What moves the depletion voltage of the pillars in a SiC superjunction, and in which direction?

I am looking at the drift region of a 6.5 kV 4H-SiC device made of alternating n and p pillars, each 5 µm wide and doped to 10¹⁶ cm⁻³. At what reverse bias do the pillars deplete? How does that bias respond if I halve the width, double the doping, do both, make the pillars twice as long, miss the acceptor doping by 10 percent either way, or heat the device? I would like to see the sign of each effect before calculating it.

Answer

Equal pillars of width w and doping N deplete across their whole width at a total junction potential qNw²/(4ε). The applied reverse bias is this potential minus the built-in potential V_bi. The potential is the area of a triangle, so most of your changes can be predicted by asking what happens to its height and its base.

Premises

The pillars form a periodic array of slabs with abrupt walls, and w is the full width of one pillar. The donor density N_D in the n pillars and the acceptor density N_A in the p pillars are uniform and fully ionised. The elementary charge is q and the permittivity is ε.

I use the depletion approximation: each pillar has a neutral, field-free core between two layers emptied of carriers. Each core is connected to its terminal and carries no current, so the potential difference between n and p cores is Ψ = V + V_bi, with the reverse bias V counted positive.

The pillars are long compared with their width, and while the cores exist the potential is taken not to vary along them. The result thus describes the cross-section away from the pillar ends.

For the numbers I take T = 300 K and a band gap E_g = 3.26 eV (compiled value, Deguchi 2016). I assume a relative permittivity of 10, a pillar length L = 50 µm, and effective densities of states N_c = 2 × 10¹⁹ cm⁻³ and N_v = 3 × 10¹⁹ cm⁻³ at that temperature. The voltages below are those of this model.

The triangle

Let the depleted layer at one wall reach a distance x_n into the n pillar and x_p into the p pillar. The field vanishes in both cores, so by Gauss's law the two layers hold equal and opposite charge. The number of uncovered dopants per unit wall area on either side is

s = N_D x_n = N_A x_p.

The field magnitude is E_m = qs/ε at the wall and falls linearly to zero at each core. Its profile is a triangle of height E_m and base x_n + x_p, with area

Ψ = ½ E_m (x_n + x_p) = (qs²/2ε)(1/N_D + 1/N_A).   (1)

Each pillar is depleted from two walls, so its core vanishes when each layer is w/2 thick. Call this pinch-off. For N_D = N_A = N both kinds of core vanish together, at s = Nw/2. The height is then qNw/(2ε) and the base is w, which gives the pinch-off potential and bias

Ψ_p = qNw²/(4ε),   V_p = qNw²/(4ε) − V_bi.   (2)

With Boltzmann statistics and Boltzmann's constant k, the Fermi level lies kT ln(N_c/N_D) below the conduction band in an n core and kT ln(N_v/N_A) above the valence band in a p core. Hence

V_bi = E_g/q − (kT/q) ln[N_c N_v/(N_D N_A)].   (3)

For your pillars, E_m = 0.452 MV/cm at pinch-off, Ψ_p = 113.1 V and V_bi = 2.86 V. The reference value for all the changes is therefore

V_p = 110.2 V.

The premise that cores exist at zero bias requires Ψ_p > V_bi, which at this doping means w > 0.79 µm.

1. Half the width

Each wall has half as much charge to uncover, so the height halves. The base halves too, and the area drops to a quarter. The doping is unchanged, and so is V_bi. Subtracting the same V_bi from a smaller potential makes the applied bias fall by more than a factor of 4.

Equation (2) gives Ψ_p = 28.3 V and V_p = 25.4 V, lower by a factor of 4.34.

2. Twice the doping in both pillars

The height doubles on the same base, so Ψ_p doubles. The Fermi levels move towards their band edges, which raises V_bi, but by a logarithmic amount. The bias should roughly double.

Equation (3) raises V_bi by (2kT/q) ln 2 = 35.8 mV. Then Ψ_p = 226.2 V and V_p = 223.3 V, higher by a factor of 2.03.

3. Half the width and twice the doping

The product Nw is unchanged, so the charge per wall area and the height stay the same. The base halves, and the area halves with it. The narrowing wins because w enters both height and base, while N enters the height alone.

The result is Ψ_p = 56.5 V and V_p = 53.7 V, a fall of 51.3 percent, at the same peak field across the wall.

4. Twice the length

There is twice as much charge to remove, but there is also twice as much wall area. The charge per wall area, which sets the triangle, does not change. Equation (2) contains no L, and V_p stays at 110.2 V.

The length enters through the field along the pillars. A uniform axial field has no divergence, so it can be added to the field of a depleted cross-section without changing any charge. Pinch-off takes just 1.7 percent of your 6.5 kV. The full bias adds a mean axial field V/L between the ends, which is 1.3 MV/cm for the assumed length and 0.65 MV/cm for twice that length.

5. Too many or too few acceptors

Keep both widths at w and N_D = N, and set N_A = N(1 + δ). The two cores no longer vanish together. The more lightly doped pillar closes first, at s = (w/2) min(N_D, N_A), and pinch-off now refers to this first closure.

With extra acceptors, the n pillar closes at the same s as before. The height is unchanged, but the layer on the p side is thinner, so the base shrinks and the potential falls.

With too few acceptors, the p pillar closes at a smaller s. The height is lower and the layer on the n side is thinner, so the potential falls again, and further. Either error should bring pinch-off earlier.

Inserting s into (1), with Ψ_p the balanced value from (2), gives

Ψ/Ψ_p = (2 + δ)/[2(1 + δ)]   for δ ≥ 0,

Ψ/Ψ_p = (1 + δ)(2 + δ)/2   for −1 < δ ≤ 0.

The slopes at δ = 0 are −1/2 on the side of excess and +3/2 on the side of deficit. Balance is therefore a cusp-shaped maximum, and to first order a deficit lowers the potential three times as much as an equal excess.

For δ = +0.1, with V_bi recalculated from (3), the first closure is at 105.1 V, lower by 4.7 percent. A neutral p core of width wδ/(1 + δ) = 0.45 µm remains at that bias.

For δ = −0.1 it is at 93.8 V, lower by 14.9 percent. A neutral n core of width w|δ| = 0.50 µm remains. In both cases the lower voltage marks the depletion of one kind of pillar, with the other still partly neutral.

Subtracting V_bi from the two branches of Ψ gives the bias at first closure for any imbalance, plotted here against δ for w = 5 µm, N_D = 10¹⁶ cm⁻³ and T = 300 K. It peaks in a cusp at the balanced value of 110.2 V, falling steeply on the side of deficit, where the p pillar closes first, and more gently on the side of excess, where the n pillar does. The straight lines, with slopes +3Ψ_p/2 and −Ψ_p/2, follow it near balance and overstate the fall for larger errors.

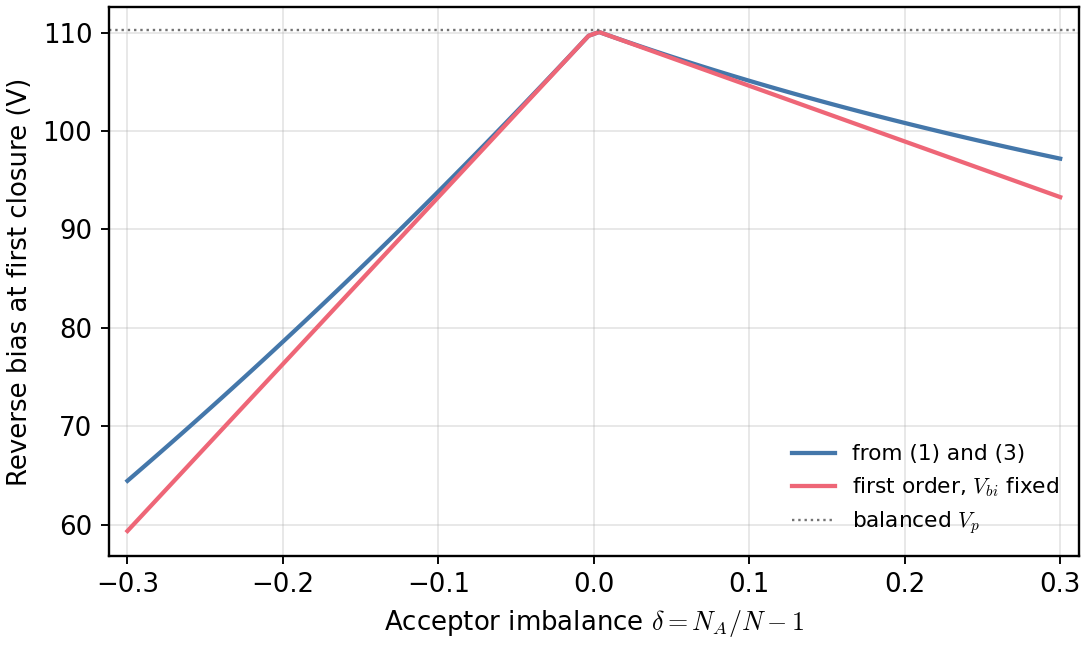

6. A higher temperature

Assume that ε and E_g stay fixed, that the dopants remain fully ionised, and that N_c and N_v each scale as T^(3/2). The triangle is then unchanged. The Fermi levels move away from their band edges, so V_bi falls and the external source must supply more of the same total potential. The bias should rise.

Differentiating (2) and (3) gives

dV_p/dT = −dV_bi/dT = (k/q)[ln(N_c N_v/N²) + 3],

which is positive for these densities and equals 1.60 mV/K at 300 K. At 450 K, equation (3) gives V_bi = 2.61 V, so V_p rises by 0.25 V, or 0.23 percent.

Small changes compared

For balanced pillars, (2) and (3) give the fractional responses

∂ ln V_p/∂ ln w = 2Ψ_p/V_p = 2.05,

∂ ln V_p/∂ ln N = (Ψ_p − 2kT/q)/V_p = 1.03,

∂ ln V_p/∂ ln ε = −Ψ_p/V_p = −1.03.

A small fractional change of width thus moves the bias about twice as far as the same fractional change of doping. With ε and E_g held fixed, the fall of V_bi on heating from 300 K to 450 K raises V_p as much as widening every pillar by 5.5 nm.